Dear colleague,

In a free cubic crystal, n conduction electrons per volume produce the isotropic strain e = −a_c n/(3B), and p holes per volume produce e = +a_v p/(3B). Here B is the bulk modulus, and a_c and a_v are the absolute volume deformation potentials of the two band edges. I derive both formulas from one minimisation, separate the holes' share from that of the boron ions, carry the result over to a film clamped to its substrate, and evaluate it for your Si:B.

CONVENTIONS

The reference state is the undoped, unstressed crystal at the same temperature, with volume V₀. All strains are measured from it, so thermal expansion drops out. Positive strain means expansion and positive stress means tension. Along the cube axes the normal strains are e_x, e_y, e_z, and the engineering shears are γ_xy = 2e_xy, and likewise γ_yz and γ_zx. The sum of the normal strains is

θ = e_x + e_y + e_z.

The densities n and p are carrier numbers divided by V₀. Electron energies are counted upwards from a zero that does not move with strain. With E_c and E_v the band-edge energies on this scale,

a_c = dE_c/d(ln V), a_v = dE_v/d(ln V), both taken at V = V₀.

PREMISES

(a) The host has cubic symmetry and a free energy quadratic in strain, with the elastic constants of the undoped crystal.

(b) A small uniform strain moves every conduction-band energy by a_c θ and every valence-band energy by a_v θ. States before and after straining are matched by their wavevector in units of the reciprocal lattice, so their number in the sample is unchanged. A change of shape at fixed θ moves no level.

(c) The carriers are independent of each other, and their numbers stay fixed while the crystal strains.

(d) No external stress acts on the free crystal.

STEP 1: θ IS THE CHANGE OF ln V

A uniform strain with matrix ε changes the volume by the factor V/V₀ = det(1 + ε). To first order in strain, the determinant is 1 plus the trace of ε, hence

ln(V/V₀) = θ + terms of second order.

The definition of a_c and a_v therefore gives the level shifts a_c θ and a_v θ used in premise (b). For an isotropic strain e the three normal strains are equal and θ = 3e.

STEP 2: FREE ENERGY OF THE CARRIERS

Take the crystal with a full valence band and an empty conduction band as the host. Its free energy, including the response of all its valence electrons to strain, is the elastic energy of Step 3. Counting from this host, a microstate of the carriers has the energy

U = (sum of E over occupied conduction states) − (sum of E over empty valence states).

The minus sign arises because a hole is a removed electron: taking an electron out of a level at energy E changes the total energy by −E.

Let the sample hold N_n electrons and N_p holes. By premise (b), strain changes U by (N_n a_c − N_p a_v)θ. This shift is the same for every microstate, because the carrier numbers are fixed. In the partition function Z = Σ exp(−U/kT) it comes out of the sum as a common factor:

Z(θ) = Z(0) exp[−(N_n a_c − N_p a_v)θ/kT].

With F = −kT ln Z, the free energy of the carriers is

F(θ) = F(0) + (N_n a_c − N_p a_v)θ.

The distribution of the carriers over levels enters through F(0) alone. The strain-dependent part is thus the same for degenerate and non-degenerate carriers. Dividing it by V₀ gives

f_carrier = −Πθ, with Π = a_v p − a_c n.

Π is an energy per volume, which is a pressure. A positive Π lowers the free energy on expansion, so it pushes the crystal outwards.

STEP 3: ELASTIC ENERGY

For a cubic crystal the elastic energy per V₀ is

w = ½C₁₁(e_x² + e_y² + e_z²) + C₁₂(e_x e_y + e_y e_z + e_z e_x) + ½C₄₄(γ_xy² + γ_yz² + γ_zx²).

I separate the change of volume from the change of shape. Two expansions are needed:

θ² = (e_x² + e_y² + e_z²) + 2(e_x e_y + e_y e_z + e_z e_x),

D = (e_x − e_y)² + (e_y − e_z)² + (e_z − e_x)² = 2(e_x² + e_y² + e_z²) − 2(e_x e_y + e_y e_z + e_z e_x).

Matching the coefficients of the squares and of the mixed products gives

w = ½Bθ² + (C₁₁ − C₁₂)D/6 + ½C₄₄(γ_xy² + γ_yz² + γ_zx²), with B = (C₁₁ + 2C₁₂)/3.

As a check, the squares receive (C₁₁ + 2C₁₂)/6 + (C₁₁ − C₁₂)/3 = C₁₁/2. The mixed products receive (C₁₁ + 2C₁₂)/3 − (C₁₁ − C₁₂)/3 = C₁₂. Both agree with the original form.

For an isotropic strain D and the shears vanish, and w = ½B(3e)² = (9/2)Be². The coefficient B is therefore the bulk modulus: it multiplies half the square of the relative volume change.

STEP 4: MINIMISATION

At fixed temperature and without external stress, equilibrium is the minimum of f = w − Πθ. Completing the square in θ gives

f = ½B(θ − Π/B)² − Π²/(2B) + (C₁₁ − C₁₂)D/6 + ½C₄₄(γ_xy² + γ_yz² + γ_zx²).

Let B, C₁₁ − C₁₂ and C₄₄ be positive, which is the condition for the undoped crystal to be stable. Then every strain-dependent term is a square with a positive factor, and f is smallest when all of them vanish. This requires

θ = Π/B, e_x = e_y = e_z, and all shears zero.

The strain is thus isotropic as a result of the minimisation. Each normal strain is one third of θ:

e = Π/(3B) = (a_v p − a_c n)/(3B).

Setting p = 0 or n = 0 gives the two separate results:

electrons: e = −a_c n/(3B),
holes: e = +a_v p/(3B).

The opposite signs follow from Step 2. If a band edge rises on expansion, an electron placed there gains energy on expansion and pulls the lattice together. A hole there loses energy on expansion and pushes the lattice apart.

STEP 5: THE SHARE OF THE BORON IONS

Each hole in Si:B leaves behind a boron ion with one negative charge. Let N be the density of these ions. Suppose that replacing a silicon atom by such an ion costs a free energy that changes with strain by gθ. The ions then add gNθ to f. This term has the same form as the carrier term, so Step 4 applies with Π replaced by a_v p − gN:

e_total = (a_v p − gN)/(3B).

With boron ions and holes as the sole charges, neutrality requires p = N, and

e_total = (a_v − g)p/(3B).

Now choose another zero of electron energy, such that every electron energy gains an extra cθ. The valence edge then has a_v + c in place of a_v. The neutral host is unaffected, because the shifts of its electrons and nuclei cancel. The boron ion carries one electron more than a neutral site, so g becomes g + c. The difference a_v − g, and with it the total strain, stays the same.

Two consequences follow for your data. A measured total strain of the neutral crystal determines a_v − g, and not a_v by itself. The division into a hole part and an ion part has a meaning once the energy zero is fixed, and a_v and g must then refer to the same zero.

STEP 6: A FILM CLAMPED TO ITS SUBSTRATE

Let the doped layer grow on a thick, undoped (001) silicon substrate that holds its in-plane lattice spacing. Then e_x = e_y = 0 and γ_xy = 0, while the upper surface is free. The two remaining shears enter f through positive squares and vanish at the minimum. With θ = e_z, what remains is

f = ½C₁₁e_z² − Πe_z.

Setting the derivative C₁₁e_z − Π to zero gives

e_z = Π/C₁₁ = (1 + 2C₁₂/C₁₁)e,

where e = Π/(C₁₁ + 2C₁₂) is the strain of the free crystal from Step 4. Clamping the plane enlarges the normal strain by the factor in brackets when C₁₂ is positive.

The in-plane stress is the derivative of f with respect to e_x, evaluated at the clamped state:

σ_x = C₁₂e_z − Π = −Π(1 − C₁₂/C₁₁).

By symmetry σ_y has the same value. For positive Π and C₁₂ < C₁₁ the stress is compressive: the layer would expand sideways, and the substrate prevents it.

ILLUSTRATION: Si:B

Your layer has p = 2 × 10²⁰ cm⁻³, which I take as the number of holes per reference volume, with n = 0. The compiled elastic constants of silicon (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. They satisfy the three stability conditions of Step 4 and give

B = (C₁₁ + 2C₁₂)/3 = 97.8 GPa.

For the deformation potential I use an assumed model value, a_v = 2.5 eV. The strains and the stress below are therefore results of this model, and they scale in proportion to a_v.

The pressure of the holes is

Π = a_v p = 80.1 MPa.

The free crystal expands along each axis by

e = Π/(3B) = 2.73 × 10⁻⁴.

Per hole, this is a coefficient e/p = a_v/(3B) = 1.36 × 10⁻²⁴ cm³.

For the clamped (001) layer, the hole contribution to the strain along the growth direction is

e_z = Π/C₁₁ = 4.84 × 10⁻⁴,

which is 1.77 times the free value. The accompanying in-plane stress is

σ_x = −Π(1 − C₁₂/C₁₁) = −49.2 MPa.

These values are the holes' share. To compare them with a measured layer strain, add the ion term −gN/C₁₁ to e_z, with g referred to the same energy zero as a_v.

The minimum of the free energy lies at a larger normal strain for the clamped layer than for the free crystal, and it is shallower. The curves show f without the ion term, for p = 2 × 10²⁰ cm⁻³ and the assumed a_v = 2.5 eV, with the free crystal strained equally along all three axes and the layer along its normal only. The vertical lines mark the strains e and e_z calculated above.

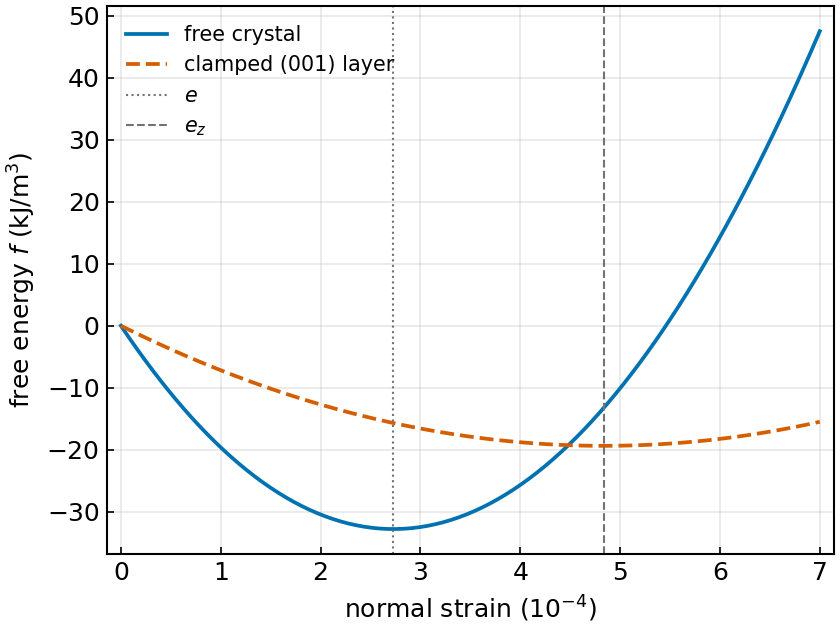

